# Thermal spin injection by the spin-dependent Seebeck effect

## Premises and conventions

A ferromagnet F fills $x<0$ and a normal metal N fills $x>0$. Both have the same cross-section, and all quantities depend on $x$ alone. I write $e>0$ for the elementary charge, so an electron carries $-e$. Spin up is the majority direction of F, and the magnetization is uniform and collinear with the spin axis.

The electrochemical potential of channel $s=\uparrow,\downarrow$ is $\mu_s(x)$, an energy. I define the spin accumulation as the full difference and express it as a voltage:

$$\mu_{\rm s}=\mu_\uparrow-\mu_\downarrow ,\qquad V(x)=\frac{\mu_{\rm s}(x)}{e}.$$

My premises are these.

1. Each channel obeys linear transport, with $j_s$ the charge current density and one common temperature $T(x)$ for both spins:
$$j_s=\sigma_s\left(\frac{1}{e}\frac{d\mu_s}{dx}-S_s\frac{dT}{dx}\right).$$
The sign of the first term follows from $\mu_s=\mu_s^{\rm chem}-e\phi$: its electrical part is $-d\phi/dx$, the electric field. With $j_s=0$ the channel develops the field $S_s\,dT/dx$, which fixes the sign of $S_s$.
2. No charge current flows: $j_\uparrow+j_\downarrow=0$ at every $x$.
3. In F the coefficients $\sigma_s$ and $S_s$ are constants, and so is the gradient $T'=dT/dx$. In N, $\sigma_\uparrow=\sigma_\downarrow=\sigma_N/2$ and $S_\uparrow=S_\downarrow$.
4. The state is steady, and spin flips transfer electrons from up to down at a net rate per volume $w\mu_{\rm s}$, with a constant $w>0$ in each metal. This is the linear law for $|\mu_{\rm s}|\ll k_BT$.
5. The interface is transparent: $\mu_\uparrow$, $\mu_\downarrow$ and $T$ are continuous there, and no spins flip in the interface plane.
6. F and N extend far enough that $V$ stays bounded as $x\to\mp\infty$. I replace this premise for F by a finite length further on.

For F I write $\sigma_{\uparrow,\downarrow}=\sigma_F(1\pm P)/2$ with $|P|<1$, and $\rho_F=1/\sigma_F$, $\rho_N=1/\sigma_N$.

## Step 1: the spin current

Let $J=j_\uparrow-j_\downarrow$. Zero charge current gives $j_\uparrow=J/2$ and $j_\downarrow=-J/2$. I divide each transport law by its conductivity and subtract:

$$\frac{j_\uparrow}{\sigma_\uparrow}-\frac{j_\downarrow}{\sigma_\downarrow}
=\frac{dV}{dx}-(S_\uparrow-S_\downarrow)T'.$$

The left side is

$$\frac J2\left(\frac1{\sigma_\uparrow}+\frac1{\sigma_\downarrow}\right)
=\frac{J}{\sigma_F}\left(\frac{1}{1+P}+\frac{1}{1-P}\right)
=2\rho_F^*J,\qquad \rho_F^*=\frac{\rho_F}{1-P^2}.$$

With the abbreviation $G=(S_\uparrow-S_\downarrow)T'$, a field in volts per length, the spin current in F is

$$J=\frac{1}{2\rho_F^*}\left(\frac{dV}{dx}-G\right)\qquad(x<0).$$

In N the polarization is zero and the two Seebeck terms cancel, whatever the temperature profile there:

$$J=\frac{1}{2\rho_N}\frac{dV}{dx}\qquad(x>0).$$

The factor 2 belongs to the definition of $V$ through the full difference $\mu_\uparrow-\mu_\downarrow$.

## Step 2: spin diffusion

A net loss of up electrons at the rate $w\mu_{\rm s}$ is a source of positive charge $ew\mu_{\rm s}$ in the up channel, because the lost charge is negative. Steady charge balance in each channel therefore reads

$$\frac{dj_\uparrow}{dx}=ew\mu_{\rm s}=e^2wV,\qquad \frac{dj_\downarrow}{dx}=-e^2wV .$$

The sum vanishes, in agreement with premise 2. The difference is $dJ/dx=2e^2wV$. In F, $G$ is constant and drops out of the derivative of $J$:

$$\frac{1}{2\rho_F^*}\frac{d^2V}{dx^2}=2e^2w_FV
\quad\Longrightarrow\quad
\frac{d^2V}{dx^2}=\frac{V}{L_F^2},\qquad \frac1{L_F^2}=4e^2w_F\rho_F^* .$$

The same steps in N give $d^2V/dx^2=V/L_N^2$ with $1/L_N^2=4e^2w_N\rho_N$.

A uniform gradient thus creates no accumulation inside F. Far from the interface $V=0$, and a uniform spin current $J_\infty=-G/(2\rho_F^*)$ flows. Accumulation arises where this current has to change, which is at the interface.

## Step 3: matching at the interface

The general solution in each metal is a sum of a growing and a decaying exponential. Boundedness leaves one in each, and continuity of $\mu_\uparrow$ and $\mu_\downarrow$ gives both the same amplitude $V_0=V(0)$:

$$V(x)=V_0e^{x/L_F}\quad(x<0),\qquad V(x)=V_0e^{-x/L_N}\quad(x>0).$$

Since no spins flip in the interface plane, each $j_s$ is continuous, and so is $J$. Its values on the two sides are

$$J(0^-)=\frac{1}{2\rho_F^*}\left(\frac{V_0}{L_F}-G\right),\qquad
J(0^+)=-\frac{V_0}{2\rho_NL_N}.$$

I introduce the spin resistances, each a resistance times an area,

$$r_F=\rho_F^*L_F,\qquad r_N=\rho_NL_N .$$

Equating the two currents and multiplying by 2 gives

$$V_0\left(\frac1{r_F}+\frac1{r_N}\right)=\frac{G}{\rho_F^*}=\frac{GL_F}{r_F}.$$

Multiplication by $r_Fr_N/(r_F+r_N)$ yields the signed result

$$\boxed{\;\frac{\mu_{\rm s}(0)}{e}=(S_\uparrow-S_\downarrow)\,T'\,L_F\,\frac{r_N}{r_N+r_F}\;}$$

and its magnitude

$$\frac{|\mu_{\rm s}(0)|}{e}=|S_\uparrow-S_\downarrow|\,|T'|\,L_F\,\frac{r_N}{r_N+r_F}.$$

The spin current crossing into N is

$$J(0)=-\frac{V_0}{2r_N}=-\frac{(S_\uparrow-S_\downarrow)T'L_F}{2(r_N+r_F)}.$$

For $V_0>0$ it is negative. Then $j_\uparrow<0$, so up electrons move toward $+x$, into N, and an equal number of down electrons moves back into F.

## Step 4: reading the result as a divider

The two expressions for the interface current can be rearranged as

$$V_0=GL_F+2r_FJ(0),\qquad V_0=-2r_NJ(0).$$

F therefore acts as a spin source with open-circuit voltage $GL_F$ and internal resistance–area product $2r_F$, and N is its load with resistance–area product $2r_N$. Two limits follow:

- For $r_N/r_F\to\infty$, $V_0\to GL_F$. N draws no spin current, and the accumulation is the Seebeck difference built up over one diffusion length of F.
- For $r_N/r_F\to0$, $V_0\to0$ and $J(0)\to-G/(2\rho_F^*)=J_\infty$. N takes the full bulk spin current of F.

Since $r_N/(r_N+r_F)<1$, a nonzero $|V_0|$ stays below $|G|L_F$.

## Step 5: two checks

**Channel by channel.** Zero charge current in F fixes the separate gradients. With $S_F=(\sigma_\uparrow S_\uparrow+\sigma_\downarrow S_\downarrow)/\sigma_F$ they are

$$\frac1e\frac{d\mu_\uparrow}{dx}=S_FT'+\frac{1-P}{2}\frac{dV}{dx},\qquad
\frac1e\frac{d\mu_\downarrow}{dx}=S_FT'-\frac{1+P}{2}\frac{dV}{dx}.$$

Their difference is $dV/dx$, and weighted with the conductivities they give $\sigma_FS_FT'$, as premise 2 demands. I use $S_F-S_\uparrow=-\tfrac{1-P}{2}(S_\uparrow-S_\downarrow)$ in the up-channel law and find

$$j_\uparrow(0^-)=\frac{\sigma_F(1-P^2)}{4}\left(\frac{V_0}{L_F}-G\right)=-\frac{GL_F}{4(r_N+r_F)}.$$

On the N side $j_\uparrow(0^+)=-\sigma_NV_0/(4L_N)$, which has the same value once $V_0$ is inserted.

**Spin balance.** The spin current is $J_\infty$ deep in F and zero deep in N. The whole difference has to be relaxed by spin flips. Using $2e^2w=1/(2\rho L^2)$ in each metal, with $\rho_F^*$ for F, I integrate $dJ/dx$:

$$\int_{-\infty}^{0}\frac{V\,dx}{2\rho_F^*L_F^2}+\int_0^\infty\frac{V\,dx}{2\rho_NL_N^2}
=\frac{V_0}{2}\left(\frac1{r_F}+\frac1{r_N}\right)=\frac{G}{2\rho_F^*}=-J_\infty .$$

This is $J(\infty)-J(-\infty)$, as required.

## Step 6: a ferromagnetic arm of finite length

A device has an F arm of length $\ell$ that ends at $x=-\ell$. I take that end as closed for both channels and free of surface spin flips, so $J(-\ell)=0$, which means $dV/dx=G$ there. The solution of the diffusion equation with this slope and with $V(0)=V_0$ is

$$V(x)=\frac{V_0\cosh[(x+\ell)/L_F]+GL_F\sinh(x/L_F)}{\cosh(\ell/L_F)} .$$

Its slope at the interface is $V_0\tanh(\ell/L_F)/L_F+G/\cosh(\ell/L_F)$. Continuity of $J$ now reads

$$\frac{1}{2\rho_F^*}\left[\frac{V_0}{L_F}\tanh\frac{\ell}{L_F}-G\left(1-\frac1{\cosh(\ell/L_F)}\right)\right]=-\frac{V_0}{2r_N},$$

and solving for $V_0$ gives

$$V_0=GL_F\,\frac{r_N\,[1-1/\cosh(\ell/L_F)]}{r_N\tanh(\ell/L_F)+r_F}.$$

For $\ell/L_F\to\infty$ the hyperbolic tangent tends to 1 and $1/\cosh$ to 0, which restores the boxed result. At the closed end the accumulation is

$$V(-\ell)=\frac{V_0}{\cosh(\ell/L_F)}-GL_F\tanh\frac{\ell}{L_F},$$

which tends to $-GL_F$ in the same limit. The two ends of a long arm thus carry accumulations of opposite sign.

## Step 7: the gradient from Joule heating

A resistive heater touches the closed end of the F arm thermally but is electrically insulated from it. The heater current $I_h$ then stays out of F and N, and premise 2 holds. A fraction $f$ of the power $I_h^2R_h$ passes through the arm, whose side faces lose no heat. With thermal conductivity $\kappa$, width $b$ and thickness $t$, Fourier's law gives

$$T'=-\frac{fI_h^2R_h}{\kappa bt}.$$

The minus sign says that the temperature falls from the heater toward N. With fixed coefficients $V_0$ is proportional to $I_h^2$, so reversing the heater current leaves its sign unchanged.

Fourier's law omits the Peltier heat of the spin current. By the Kelvin relation, channel $s$ carries the heat current $TS_sj_s$, and the sum over both channels is $T(S_\uparrow-S_\downarrow)J/2$. In the long-arm solution

$$J(x)=-\frac{G}{2\rho_F^*}\left(1-\frac{r_N}{r_N+r_F}e^{x/L_F}\right)\qquad(x<0),$$

so $|J|\le|G|/(2\rho_F^*)$. Relative to the conducted heat $\kappa|T'|$ the Peltier heat is therefore at most

$$\zeta=\frac{T(S_\uparrow-S_\downarrow)^2}{4\rho_F^*\kappa}.$$

## Numerical illustration

I treat a model lateral device laid out as a Ni80Fe20 arm (F) joined end to end to a long Cu arm (N). Its transport coefficients are assumed, so the results belong to the model.

| Quantity | Value | Status |
|---|---|---|
| Temperature $T$ | 300 K | given |
| Arm length $\ell$ | 50 nm | given |
| Arm width $b$ | 100 nm | given |
| Arm thickness $t$ | 20 nm | given |
| Heater current $I_h$ | 0.2 mA | given |
| Heater resistance $R_h$ | 100 Ω | given |
| Heat fraction $f$ | 0.5 | assumed |
| $\kappa$ of F | 30 W/(m K) | assumed |
| $\lvert S_\uparrow-S_\downarrow\rvert$, with $S_\uparrow<S_\downarrow$ | 0.004 mV/K | assumed |
| $P$ of F | 0.4 | assumed |
| $\rho_F$ | 300 Ω nm | assumed |
| $\rho_N$ | 25 Ω nm | assumed |
| $L_F$ | 5 nm | assumed |
| $L_N$ | 400 nm | assumed |

**Gradient.** The heater dissipates 4.00 × 10⁻⁶ W. The gradient in the arm is $T'=$ −0.0333 K/nm, a temperature drop of 1.67 K over its length.

**Spin resistances.** The effective resistivity is $\rho_F^*=$ 357 Ω nm. This gives $r_F=$ 1790 Ω nm² and $r_N=$ 10000 Ω nm². The divider factor is $r_N/(r_N+r_F)=$ 0.848.

**Spin accumulation.** Both $S_\uparrow-S_\downarrow$ and $T'$ are negative, so $V_0$ is positive:

$V_0=\mu_{\rm s}(0)/e=$ **5.66 × 10⁻⁷ V**.

The spin current density at the interface is $J(0)=$ −2.83 × 10⁷ A/m². At a given distance of 200 nm inside N the accumulation has decayed to 3.43 × 10⁻⁷ V.

The accumulation is negative at the closed end of the arm, nearly vanishes in the middle, and rises to its positive value at the interface, from which it decays slowly into N. Plotted is $V(x)$ for the arm of length $\ell=$ 50 nm, from the finite-arm solution in F and the exponential decay in N, with $L_F=$ 5 nm, $L_N=$ 400 nm and the other values of the table held fixed.

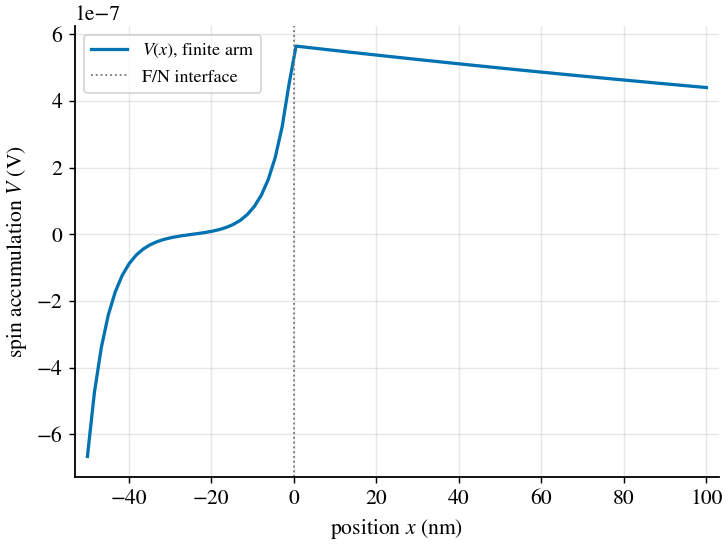

**Premises in this model.**

- The finite-arm formula gives a value of $V_0$ that is lower by the fraction 9.1 × 10⁻⁵, so the long-arm result serves here.
- The Peltier bound is $\zeta=$ 1.1 × 10⁻⁴, below one thousandth, which supports the use of Fourier's law for $T'$.
- The ratio $\mu_{\rm s}(0)/(k_BT)$ is 2.2 × 10⁻⁵, also below one thousandth, in line with the linear spin-flip law.